Whoever loads a long spin chain onto a quantum processor wants to build many blocks at once, and must then decide how long each block should be. Every extra site costs circuit time. The decision rests on how the blocks' errors combine.

The test case is a model qubit chain whose ground state is a matrix product state, closed into a ring of $n$ blocks of eight sites. Blocks are linked only by independent entangled pairs, and gates are noiseless. Replacing one exact block by its approximation adds an error vector of length $\Delta$ to the state; $F$ is the fidelity of the whole ring.

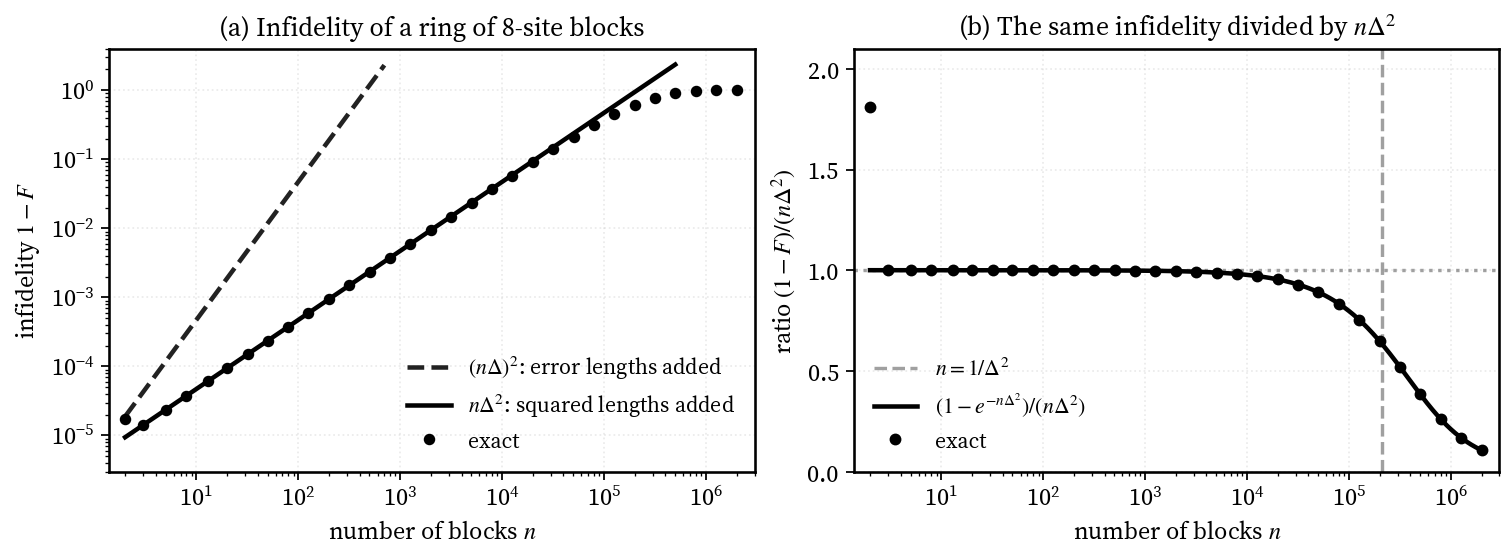

Start with the dashed line in (a), the cautious budget in which all error vectors point the same way. It reaches an infidelity of $10^{-2}$ just below 50 blocks.

Now follow the same level to the exact points. They cross it at roughly the square of that number, because the error vectors are nearly perpendicular and their squared lengths add. To certify this larger ring, the cautious budget would need $n\Delta$ smaller by $\sqrt n$, again just below 50. Each added site halves $\Delta$, and the same ring divides into fewer blocks. Five more sites per block therefore suffice: $2^5\times 13/8=52$. At two layers per site, the circuit grows from 14 layers to 24, for safety that isn't needed.

Panel (b) divides out the linear law, and the plateau shows where a cost per block is a sound notion. The lone point at the far left is a ring of two blocks, where correlations running round the ring cost nearly as much as the block errors.

At the vertical line $n\Delta^2=1$, so the height of the curve is the infidelity itself. Read it and subtract from one: what remains is close to $1/e$. Fidelity decays as $e^{-n\Delta^2}$, each block multiplying it by about $1-\Delta^2$. That factor is the number to quote for a block design, since it serves short and long rings alike once there are more than two blocks.